# Townsend breakdown: counting the ions that return to the cathode

## The premises and a wrong attempt

**Lecturer:** The derivation you have brought is wrong, and so is the breakdown condition it ends with. We shall put it on the board as it stands and then find the fault. State the premises first.

**Student:** There are two parallel plates, the cathode at $x=0$ and the anode at $x=d$, with a voltage $V$ between them. I leave out edge effects and the field of the space charge, so the field is uniform, $E=V/d$. Light falling on the cathode releases a steady electron current $i_0$. All currents are magnitudes. Electrons moving to the anode and positive ions moving to the cathode carry conventional current in the same direction, so their contributions add.

**Lecturer:** Now define the two coefficients.

**Student:** The ionization coefficient $\alpha$ is the mean number of ionizations an electron causes per unit distance of drift toward the anode. I take it to be fixed by the gas and the field, so it has one value throughout the gap. Each ionization makes one new electron and one singly charged positive ion. The yield $\gamma$ is the mean number of electrons released from the cathode per positive ion that strikes it, and I take it to be a constant.

**Lecturer:** Add what we exclude. There is no attachment, no recombination and no sideways loss, so every ion reaches the cathode and every electron reaches the anode. The anode emits nothing, and photons from the gas release no electrons. We deal with mean currents in a steady state. Now give the wrong attempt, and label its equations with a W.

**Student:** Let $i_c$ be the whole electron current leaving the cathode. Across a slice of thickness $dx$ the electron current $i_e$ grows by $\alpha i_e\,dx$, so $i_e(x)=i_c e^{\alpha x}$. At the anode the electrons carry the whole current, which I call $i_w$ in this attempt. With the multiplication factor $M=e^{\alpha d}$,

$$i_w=M\,i_c. \tag{W1}$$

Ionization makes electrons and ions in pairs, so I count one ion at the cathode for each electron at the anode. Each electron reaching the anode then accounts for $\gamma$ secondary electrons, and

$$i_c=i_0+\gamma\,i_w. \tag{W2}$$

Eliminating $i_c$ gives

$$i_w=\frac{i_0\,e^{\alpha d}}{1-\gamma\,e^{\alpha d}}\qquad\text{(wrong)}. \tag{W3}$$

The denominator vanishes at $\gamma e^{\alpha d}=1$, so I put breakdown at

$$\alpha d=\ln\frac{1}{\gamma}\qquad\text{(wrong)}. \tag{W4}$$

For $\gamma=0$ this gives plain exponential growth, and a larger yield lowers the threshold. I don't see what there is to object to.

## The symptom

**Lecturer:** You have tried switching off the cathode's response. Switch off the ionization instead. Keep a field that collects the electrons, and let $\alpha\to0$ in (W3).

**Student:** Then $M=1$, and

$$i_w=\frac{i_0}{1-\gamma}=i_0+\frac{\gamma}{1-\gamma}\,i_0 .$$

**Lecturer:** For $0<\gamma<1$ that exceeds $i_0$. But without ionization there are no ions, no ion strikes the cathode, and the current must be $i_0$ whatever the value of $\gamma$. Your second term is ion-induced emission in a gap that contains no ions. That is the symptom.

**Student:** I am after breakdown, where $M$ is large if the yield is small. Why should I care about a limit so far from the case I want?

**Lecturer:** Because no step of your derivation assumed a large $M$. It claims to follow from the premises for every $\alpha\ge0$, so one counterexample proves that some line does not follow. The fault shows in the threshold as well. The yield is a mean number per ion, and nothing in our premises keeps it below 1. Put $\gamma=1$ into (W4).

**Student:** I get $\alpha d=0$. For $\gamma>1$ I get a negative $\alpha d$.

**Lecturer:** So at $\gamma=1$ your discharge sustains itself by ion impact without making a single ion. Under our premises the threshold has to lie at a positive $\alpha d$ for every finite yield.

## The faulty line

**Student:** The fault could be in the exponential growth rather than in the feedback.

**Lecturer:** Equation (W1) follows from the definition of $\alpha$, and at $\alpha=0$ it says that what leaves the cathode reaches the anode, as it should. Equations (W3) and (W4) are algebra. That leaves (W2). There you multiplied $\gamma$ by the current of electrons reaching the anode, although you defined it as a yield per ion reaching the cathode.

**Student:** But those two currents are equal. The charges are made in pairs.

**Lecturer:** The charges made in the gas are. Follow one electron from the cathode, and suppose that it and its descendants cause seven ionizations. How many electrons arrive at the anode, and how many ions at the cathode?

**Student:** Seven ions. There are seven new electrons and the one that started the avalanche, which makes eight.

**Lecturer:** The starting electron came out of the metal and has no partner ion in the gas. On average, an avalanche that delivers $M$ electrons to the anode delivers $M-1$ ions to the cathode.

**Student:** I have another argument for (W2). In a steady state the current is the same through every plane of the gap. At the anode it is carried by electrons, at the cathode by ions. So the ion current at the cathode equals the electron current at the anode.

**Lecturer:** The total current is the same through every plane. At the cathode, however, it has two parts: the arriving ions and the departing electrons. Draw up the balance for the charge $Q$ in the gas with your currents. Electrons enter from the cathode at the rate $i_c$, electrons leave at the anode at the rate $i_w$, and you claim that ions leave at the cathode at the rate $i_w$ too. Ionization makes no net charge, so

$$\frac{dQ}{dt}=-i_c+i_w-i_w=-i_c .$$

**Student:** Then the gas would keep charging negatively, which contradicts the steady state. The balance closes if the ion current at the cathode is the anode current minus $i_c$.

## The mended derivation

**Lecturer:** Let us get that ion current from the continuity equations. Write $i_+(x)$ for the ion current through the plane at $x$. Each slice adds $\alpha i_e\,dx$ to both currents. The electrons carry their addition toward larger $x$ and the ions carry theirs toward smaller $x$, so

$$\frac{di_e}{dx}=\alpha\,i_e,\qquad \frac{di_+}{dx}=-\alpha\,i_e. \tag{1}$$

The boundary conditions are $i_e(0)=i_c$ and, since the anode emits no ions, $i_+(d)=0$.

**Student:** The electron current is $i_c e^{\alpha x}$ as before. The ions that cross the plane at $x$ are those made between that plane and the anode:

$$i_+(x)=\int_x^d \alpha\,i_c\,e^{\alpha x'}\,dx'=i_c\left(e^{\alpha d}-e^{\alpha x}\right). \tag{2}$$

Adding the two gives the total current,

$$i=i_e(x)+i_+(x)=i_c\,e^{\alpha d}, \tag{3}$$

which is independent of $x$. At the cathode, $i_+(0)=i_c(M-1)=i-i_c$, as the charge balance required.

**Lecturer:** Now apply the yield to the ions. The line that replaces (W2) is

$$i_c=i_0+\gamma\,i_+(0)=i_0+\gamma\,(M-1)\,i_c. \tag{4}$$

Solve it for $i_c$ and insert the result in (3):

$$\boxed{\,i=\frac{i_0\,e^{\alpha d}}{1-\gamma\left(e^{\alpha d}-1\right)}\,} \tag{5}$$

This is Townsend's law of current growth. It holds under our premises as long as the denominator is positive. At $\alpha=0$ it gives $i=i_0$ for any yield, so the symptom is gone.

**Student:** You will now set the denominator to zero and call that breakdown. But an infinite current contradicts the premise that space charge leaves the field uniform. How can the criterion rest on it?

**Lecturer:** It need not rest on it. Count generations. One electron leaving the cathode makes $M-1$ ions, and these release

$$\mu=\gamma\,(M-1) \tag{6}$$

new electrons from the cathode. The primary current $i_0$ delivers $i_0M$ to the anode, its first generation of secondaries delivers $i_0M\mu$, the next $i_0M\mu^2$, and so on. For $\mu<1$,

$$i=i_0M\sum_{n=0}^{\infty}\mu^n=\frac{i_0M}{1-\mu},$$

which is (5) again. Now turn off the light. What happens to the electrons already on their way?

**Student:** Each generation is $\mu$ times the preceding one. For $\mu<1$ the current dies away, and for $\mu>1$ it grows. For $\mu=1$ each generation replaces itself.

**Lecturer:** Equation (4) says the same. With $i_0=0$ it reads $(1-\mu)\,i_c=0$, which allows a nonzero steady current if and only if $\mu=1$. That current can be as small as we like, so the uniform field is not in question. We define breakdown as the onset of this self-sustainment:

$$\boxed{\,\gamma\left(e^{\alpha d}-1\right)=1,\qquad \alpha d=\ln\left(1+\frac{1}{\gamma}\right)} \tag{7}$$

The right-hand side of the second form is positive for every finite positive $\gamma$. At $\gamma=1$ it is $\ln 2$, so $M=2$: one electron makes one ion, and that ion releases one electron.

Let us set the breakdown condition (7) beside your (W4) by plotting both thresholds $\alpha d$ against the yield $\gamma$, on a logarithmic axis. For a small yield the avalanche at threshold is large, so one ion more or less hardly counts and the curves nearly coincide. As the yield grows they part: yours crosses zero at $\gamma=1$ and turns negative, while the true threshold approaches zero from above and never reaches it.

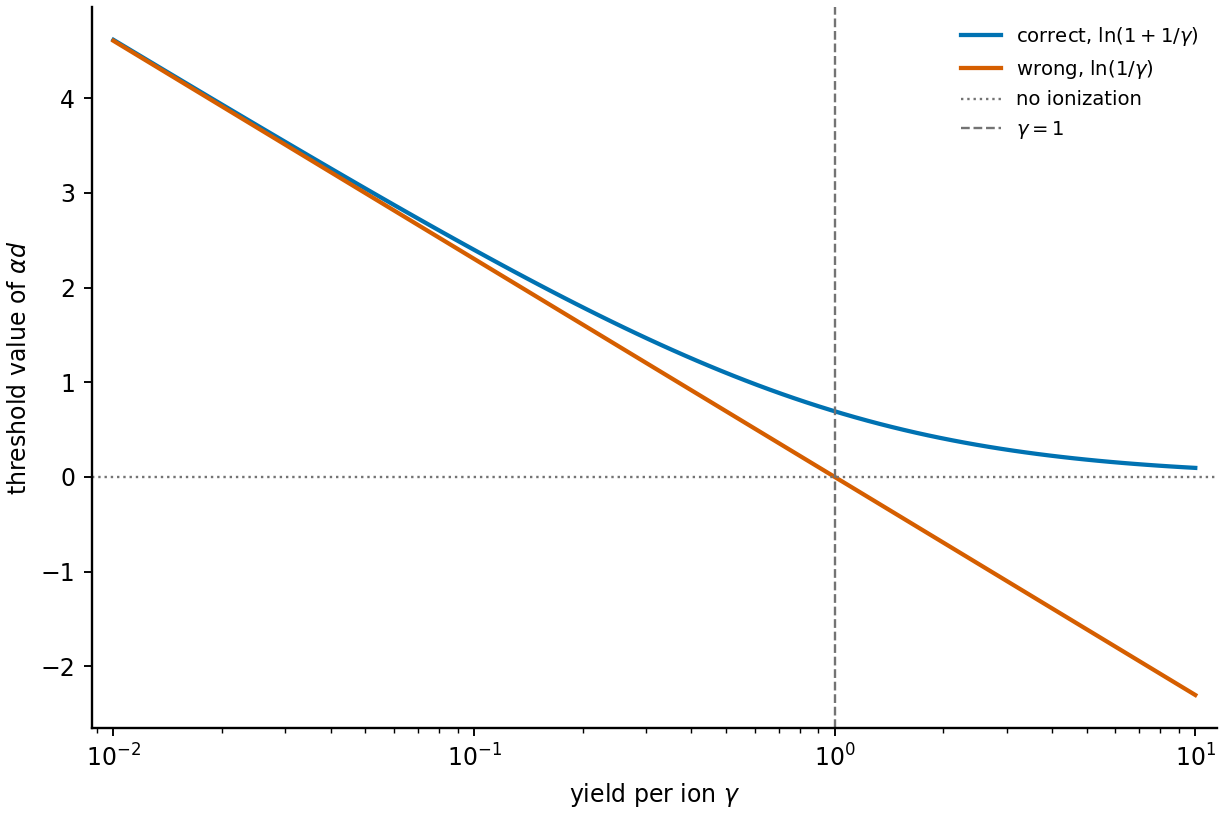

**Student:** And the negative current that (5) gives for $\mu>1$?

**Lecturer:** There the series diverges and no steady state exists under our premises, so (5) does not apply. Your attempt has the same structure, but with $\gamma M=\mu+\gamma$ in the place of $\mu$. It adds one fictitious ion to every avalanche, and so reaches self-sustainment too early.

## Can a redefinition rescue the attempt?

**Student:** Suppose I declare that my coefficient is a yield per anode electron. A definition can't be wrong.

**Lecturer:** You may define it, but then it is neither equal to $\gamma$ nor constant. By (2) and (3), the secondary current divided by the anode current is

$$\frac{\gamma\,i_+(0)}{i}=\gamma\left(1-e^{-\alpha d}\right). \tag{8}$$

It vanishes at $\alpha=0$ and rises to $\gamma/(1+\gamma)$ at breakdown. It depends on the gas, the field and the gap.

**Student:** Then I take its value at breakdown, $\gamma'=\gamma/(1+\gamma)$. Now $\ln(1/\gamma')=\ln(1+1/\gamma)$, and my formula (W4) gives your threshold. Better still, the denominator of (5) factorizes as $(1+\gamma)(1-\gamma'M)$, so

$$i=\frac{i_0'\,M}{1-\gamma'M},\qquad i_0'=\frac{i_0}{1+\gamma},\qquad \gamma'=\frac{\gamma}{1+\gamma}. \tag{9}$$

That has the form of (W3).

**Lecturer:** Equation (9) is correct, and it took two changes of meaning to get there: $\gamma'$ is not the yield per ion, and $i_0'$ is not the current released by the light. It follows that a fit with both parameters free cannot tell (W3) from (5), because the two describe the same curve. The fit would return $\gamma'$, and anyone who read it as the yield per ion would be low by the fraction $\gamma/(1+\gamma)$. The slip consists in giving one number both meanings.

## The size of the error

**Student:** Then let us see whether it matters. The two thresholds are $L=\ln(1+1/\gamma)$ and $L_w=\ln(1/\gamma)$, and their difference is

$$L-L_w=\ln(1+\gamma). \tag{10}$$

That is less than $\gamma$. What does it come to in volts?

**Lecturer:** Take two copper plates 10 mm apart in the load lock of a wafer-processing tool, in dry air at a pressure $p$ of 10 Torr. We represent the air by a model gas that obeys our premises, including the absence of attachment, and has the assumed ionization law

$$\alpha=A\,p\,\exp\left(-\frac{Bp}{E}\right). \tag{11}$$

The assumed constants are $A$ = 15 per cm per Torr and $B$ = 350 V per cm per Torr. We represent the copper by a model cathode with an assumed yield $\gamma$ = 0.01. All the results below belong to this model and are not measured properties of air or copper.

**Student:** With $E=V/d$, the condition $\alpha d=L$ becomes $Apd\,\exp(-Bpd/V)=L$. Solving for the voltage, and doing the same with $L_w$, gives

$$V_b=\frac{Bpd}{\ln(Apd/L)},\qquad V_w=\frac{Bpd}{\ln(Apd/L_w)}. \tag{12}$$

I need $Apd>L$ for the true breakdown voltage $V_b$ to exist, and also $\gamma<1$ for my $V_w$.

**Lecturer:** Put $\Lambda=\ln(Apd/L)$ and $s=\ln(L/L_w)$, both positive under those conditions. The denominator of $V_w$ is $\Lambda+s$, so

$$\frac{V_b-V_w}{V_b}=\frac{s}{\Lambda+s}. \tag{13}$$

The slip therefore underestimates the breakdown voltage. In our gap $Apd$ = 150 and $Bpd$ = 3500 V. The true threshold is $L$ = 4.615, and yours is $L_w$ = 4.605. The voltages are $V_b$ = 1005.37 V and $V_w$ = 1004.75 V, where the decimals serve to compare two formulas within one model.

**Student:** So I am low by 0.62 V, or 0.062 per cent. That is less than one volt. My threshold is what (7) would give for a yield of $\gamma/(1-\gamma)$, so the slip does no more to the voltage than raising the assumed yield by 1.01 per cent.

**Lecturer:** For this yield and this gap, yes. By (13) the fractional error grows when the gap is shortened at fixed yield, because $\Lambda$ falls while $s$ stays the same. Here are the results at the same pressure with a second gap of 1 mm and a second assumed yield of 0.1.

| Yield $\gamma$ | Gap (mm) | $V_b$ (V) | Wrong $V_w$ (V) | Shortfall (%) |
|---|---|---|---|---|
| 0.01 | 10 | 1005.4 | 1004.7 | 0.062 |
| 0.01 | 1 | 296.9 | 296.4 | 0.18 |
| 0.1 | 10 | 846.2 | 838.0 | 0.97 |
| 0.1 | 1 | 190.9 | 186.8 | 2.2 |

At either gap the larger yield makes the fractional shortfall more than ten times as large.

**Student:** Every entry is still below 3 per cent. If the threshold is that close, the current should be close too.

**Lecturer:** That does not follow, because the current depends on a denominator that approaches zero. Divide (W3) by (5), for voltages below $V_w$:

$$\frac{i_w}{i}=\frac{1-\gamma(M-1)}{1-\gamma M}=1+\frac{\gamma}{1-\gamma M}. \tag{14}$$

The fractional error is the yield divided by $1-\gamma M$, your own distance from threshold. Go back to the gap of 10 mm and the yield of 0.01, and evaluate both currents with (11).

| $V$ (V) | $M$ | $i/i_0$ from (5) | Wrong $i_w/i_0$ | Excess (%) |
|---|---|---|---|---|
| 800 | 6.61 | 7.00 | 7.08 | 1.1 |
| 950 | 43.3 | 75.0 | 76.3 | 1.8 |
| 1000 | 92.7 | 1120 | 1274 | 13.7 |
| 1004 | 98.8 | 4515 | 8312 | 84.1 |

**Student:** By (14) my current is twice the true one when $1-\gamma M=\gamma$, that is, at $M=(1-\gamma)/\gamma$. In this gap that happens at 1004.12 V. Closer to $V_w$ the ratio grows without bound.

**Lecturer:** And what does the gap do at $V_w$, where you announce breakdown?

**Student:** There $M=1/\gamma$, so $\mu=1-\gamma$ = 0.99, and (5) gives

$$\frac{i}{i_0}=\frac{1/\gamma}{\gamma}=\frac{1}{\gamma^2}. \tag{15}$$

The gain is finite, 10000 in this model. Between $V_w$ and $V_b$ my formula gives a negative current, while the true one is finite and positive.

**Lecturer:** And throughout that interval $\mu<1$, so the current dies away when the light is turned off. At $V_w$ an average avalanche brings 100 electrons to the anode and 99 ions to the cathode. To replace its starting electron it needs $1/\gamma$ = 100 ions, and it makes that many at $V_b$, where 101 electrons reach the anode.